\section{Footing exposure caused by mixed trench widths}

Footing is the lateral etching of silicon at the base of a trench where a buried insulator has been exposed. It is taken here to be driven by ions that charge on the insulator deflects toward the silicon sidewall. The foot of a trench is therefore at risk from the moment the trench reaches the insulator until the etch is stopped. When trenches of two widths share one etch, the wide trench lands first and waits for the narrow one. This section derives the length of that wait.

\subsection{Premises and conventions}

A silicon layer of uniform thickness $H$ lies on a buried insulator. Two long trenches, of widths $w_1$ and $w_2$ with $w_1<w_2$, are etched through it under the following premises.

\begin{enumerate}
\item Both trenches start at time $t=0$ from depth $z=0$, and their walls stay vertical, so that each width is independent of depth. The aspect ratio at depth $z$ is $z/w$.
\item The process repeats a cycle of passivation and etching. The rate $\mathrm{d}z/\mathrm{d}t$ is the local rate averaged over one full cycle, passivation included, and $t$ is elapsed process time. The depth is treated as a smooth function of $t$.
\item While silicon remains at the bottom of a trench of width $w$, the cycle-averaged rate is
\begin{equation}
\frac{\mathrm{d}z}{\mathrm{d}t}=\frac{R_0}{1+z/(wA_c)} .
\label{eq:rate}
\end{equation}
The positive constants $R_0$ and $A_c$ are the same for both trenches. $R_0$ is the rate at zero depth, and $A_c$ is the aspect ratio at which the rate has fallen to $R_0/2$.
\item The etch is stopped no earlier than the moment at which the narrow trench has reached the insulator.
\end{enumerate}

The average in premise 2 runs over one cycle at the current depth. It differs from the mean rate over the whole etch, which is obtained below.

\subsection{Landing time of one trench}

The right-hand side of \eqref{eq:rate} is positive, so the depth increases steadily and can serve as the variable of integration. Separating the variables gives
\begin{equation}
R_0\,\mathrm{d}t=\left(1+\frac{z}{wA_c}\right)\mathrm{d}z .
\label{eq:separated}
\end{equation}
Let $t_w$ be the landing time, at which $z=H$. Integration from $(t,z)=(0,0)$ to $(t_w,H)$ yields
\begin{equation}
R_0t_w=\int_0^H\left(1+\frac{z}{wA_c}\right)\mathrm{d}z
=H+\frac{H^2}{2wA_c},
\end{equation}
and hence
\begin{equation}
t_w=\frac{H}{R_0}+\frac{H^2}{2wA_cR_0}.
\label{eq:landing}
\end{equation}
The first term is the time that a trench etched at the constant rate $R_0$ would need. The second is the delay due to the falling rate, and it is inversely proportional to the width.

The mean rate over the whole etch follows by dividing $H$ by $t_w$:
\begin{equation}
\frac{H}{t_w}=\frac{R_0}{1+H/(2wA_c)} .
\label{eq:mean}
\end{equation}
The factor 2 in the denominator distinguishes this mean from the local rate at the final depth. It arises because the delay per unit depth grows linearly from zero, so that its average over the layer is half its final value.

\subsection{Least exposure of the wide trench}

Write $t_1$ and $t_2$ for the landing times of the trenches of widths $w_1$ and $w_2$. The term $H/R_0$ in \eqref{eq:landing} is common to both and cancels in the difference:
\begin{equation}
\Delta t\equiv t_1-t_2
=\frac{H^2}{2A_cR_0}\left(\frac1{w_1}-\frac1{w_2}\right).
\label{eq:result}
\end{equation}
Since $w_1<w_2$, the bracket is positive, and the wide trench lands first.

Let the etch stop at time $T$. The foot of the wide trench has then been exposed for $T-t_2$. Premise 4 requires $T\ge t_1$, so
\begin{equation}
T-t_2\ge t_1-t_2=\Delta t ,
\label{eq:least}
\end{equation}
with equality when the etch stops at the instant the narrow trench lands. Thus $\Delta t$ is the least overetch time that the foot of the wide trench must survive. Any overetch of the narrow trench, $T-t_1$, adds to it in full.

Two consequences follow from \eqref{eq:result}. At fixed widths the exposure grows as the square of the layer thickness. At fixed $w_1$ it increases with $w_2$ and tends to the finite limit
\begin{equation}
\lim_{w_2\to\infty}\Delta t=\frac{H^2}{2A_cR_0w_1},
\label{eq:limit}
\end{equation}
which is the whole delay of the narrow trench. For finite $w_2$ the exposure is the fraction $1-w_1/w_2$ of this limit.

If the foot tolerates an exposure of at most $t_{\mathrm{tol}}$, the condition $\Delta t\le t_{\mathrm{tol}}$ can be solved for the narrow width. Multiplying \eqref{eq:result} by $2A_cR_0/H^2$ and rearranging gives
\begin{equation}
w_1\ge\left(\frac1{w_2}+\frac{2A_cR_0t_{\mathrm{tol}}}{H^2}\right)^{-1}.
\label{eq:design}
\end{equation}
This is a necessary condition on the layout. It is also sufficient when the etch stops at $T=t_1$.

\subsection{Silicon left in the narrow trench}

The depth of the narrow trench at $t_2$ shows how much silicon has to be removed during the exposure. Integrating \eqref{eq:separated} to a general time $t\le t_w$ gives
\begin{equation}
\frac{z^2}{2wA_c}+z-R_0t=0 .
\end{equation}
The product of the two roots of this quadratic is negative for $t>0$, so one root is positive, and the depth is that root:
\begin{equation}
z_w(t)=wA_c\left(\sqrt{1+\frac{2R_0t}{wA_c}}-1\right).
\label{eq:depth}
\end{equation}
Let $z_*$ denote the depth of the narrow trench when the wide one lands. Inserting $w=w_1$ and $R_0t_2=H+H^2/(2w_2A_c)$ gives
\begin{equation}
z_*=w_1A_c\left(\sqrt{1+\frac{2H}{w_1A_c}+\frac{H^2}{w_1w_2A_c^2}}-1\right).
\label{eq:zstar}
\end{equation}
The remaining silicon has thickness $H-z_*$. Integrating \eqref{eq:separated} over it recovers the exposure in a second form,
\begin{equation}
R_0\Delta t=\int_{z_*}^{H}\left(1+\frac{z}{w_1A_c}\right)\mathrm{d}z
=(H-z_*)\left(1+\frac{H+z_*}{2w_1A_c}\right).
\label{eq:remaining}
\end{equation}
The second factor exceeds 1. Dividing the remaining thickness by $R_0$ would therefore underestimate the exposure.

\subsection{Changing the rate during the etch}

Now let the constant $R_0$ in \eqref{eq:rate} be replaced by a positive function $r(t)$, common to both trenches, while $A_c$ stays fixed. Separation and integration proceed as before and give
\begin{equation}
\int_0^{t_w}r(t)\,\mathrm{d}t=H+\frac{H^2}{2wA_c}.
\end{equation}
Subtracting the equation for $w_2$ from that for $w_1$ leaves
\begin{equation}
\int_{t_2}^{t_1}r(t)\,\mathrm{d}t=\Lambda,
\qquad
\Lambda=\frac{H^2}{2A_c}\left(\frac1{w_1}-\frac1{w_2}\right).
\label{eq:dose}
\end{equation}
The length $\Lambda$ is the depth that a surface etched at the zero-depth rate would lose during the exposure. It does not depend on the course of $r(t)$.

Suppose that $r=R_0$ until $t_2$ and $r=gR_0$ afterwards, with $0<g<1$. Equation \eqref{eq:dose} then gives an exposure $\Lambda/(gR_0)=\Delta t/g$. Slowing the final stage by the factor $g$ lengthens the exposure by $1/g$. If the lateral etch rate at the foot falls by the same factor $g$, the lateral loss, which is rate times time, is unchanged. The slower stage reduces the loss if the lateral rate falls by more than the vertical one.

\subsection{Counting whole cycles}

Let each cycle last $\tau$ and contain one etch step of duration $\tau_e$. The smooth depth is now read at the ends of cycles: after $n$ cycles a trench has reached the insulator if $n\tau\ge t_w$. The first such cycle has the number
\begin{equation}
n_w=\left\lceil\frac{t_w}{\tau}\right\rceil ,
\end{equation}
where $\lceil x\rceil$ is the smallest integer not less than $x$. Write $n_1$ and $n_2$ for the two trenches. If the process stops at the end of cycle $n_1$, the cycles $n_2+1,\dots,n_1$ run in full on the exposed insulator of the wide trench. Their number is $n_1-n_2$, and their etch steps last $(n_1-n_2)\tau_e$ in total.

To compare this count with $\Delta t$, write $n_i=t_i/\tau+\theta_i$ with $0\le\theta_i<1$. Then
\begin{equation}
n_1-n_2=\frac{\Delta t}{\tau}+\theta_1-\theta_2,
\qquad |\theta_1-\theta_2|<1 .
\label{eq:cycles}
\end{equation}
Rounding to whole cycles thus changes the count by less than one cycle.

\subsection{Numerical illustration: a gyroscope layer on insulator}

Consider a model gyroscope layer of thickness $H=60\,\mu\mathrm{m}$ on a buried insulator, with trenches of widths $w_1=3\,\mu\mathrm{m}$ and $w_2=30\,\mu\mathrm{m}$. The process parameters are assumed: $R_0=0.05\,\mu\mathrm{m/s}$, $A_c=40$, a cycle time $\tau=8\,\mathrm{s}$ and an etch step $\tau_e=5\,\mathrm{s}$. The results below are those of this model process.

The final aspect ratios are 20 for the narrow trench and 2 for the wide one. Equation \eqref{eq:landing} gives the landing times
\begin{equation}
t_1=1500\,\mathrm{s},\qquad
t_2=1230\,\mathrm{s},
\end{equation}
and \eqref{eq:result} gives the least exposure
\begin{equation}
\Delta t=270\,\mathrm{s}.
\end{equation}

When the wide trench lands, the narrow one has reached $z_*=50.8\,\mu\mathrm{m}$ by \eqref{eq:zstar}, so that 9.24 $\mu$m of silicon remain. The corresponding length in \eqref{eq:dose} is $\Lambda=13.5\,\mu\mathrm{m}$. It exceeds the remaining thickness, as \eqref{eq:remaining} requires.

The narrow trench falls further and further behind the wide one until the wide one lands, as the depths from \eqref{eq:depth} show when plotted against process time for $w_1=3\,\mu\mathrm{m}$ and $w_2=30\,\mu\mathrm{m}$, with $H=60\,\mu\mathrm{m}$, $R_0=0.05\,\mu\mathrm{m/s}$ and $A_c=40$ held fixed. Each curve stays at $H$ once its trench has reached the insulator. The gap between the curves at $t_2$ is the remaining silicon $H-z_*$, and the interval from $t_2$ to $t_1$ is the least exposure $\Delta t$.

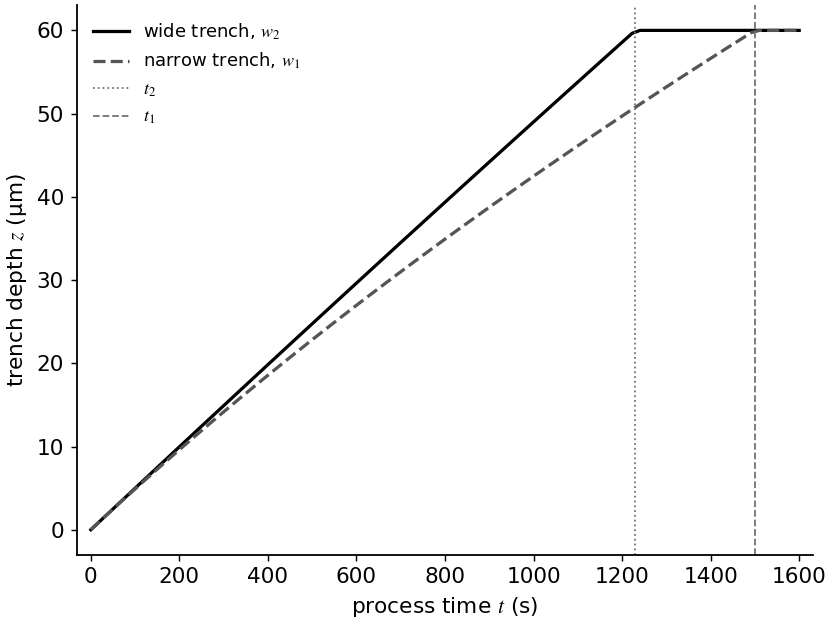

In whole cycles, the wide trench has landed by the end of cycle 154 and the narrow one by the end of cycle 188. The foot of the wide trench must therefore survive 34 full cycles, whose etch steps last 170 s in total. The least elapsed overetch time for the 30 $\mu$m trench, from the smooth-depth result, is 270 s.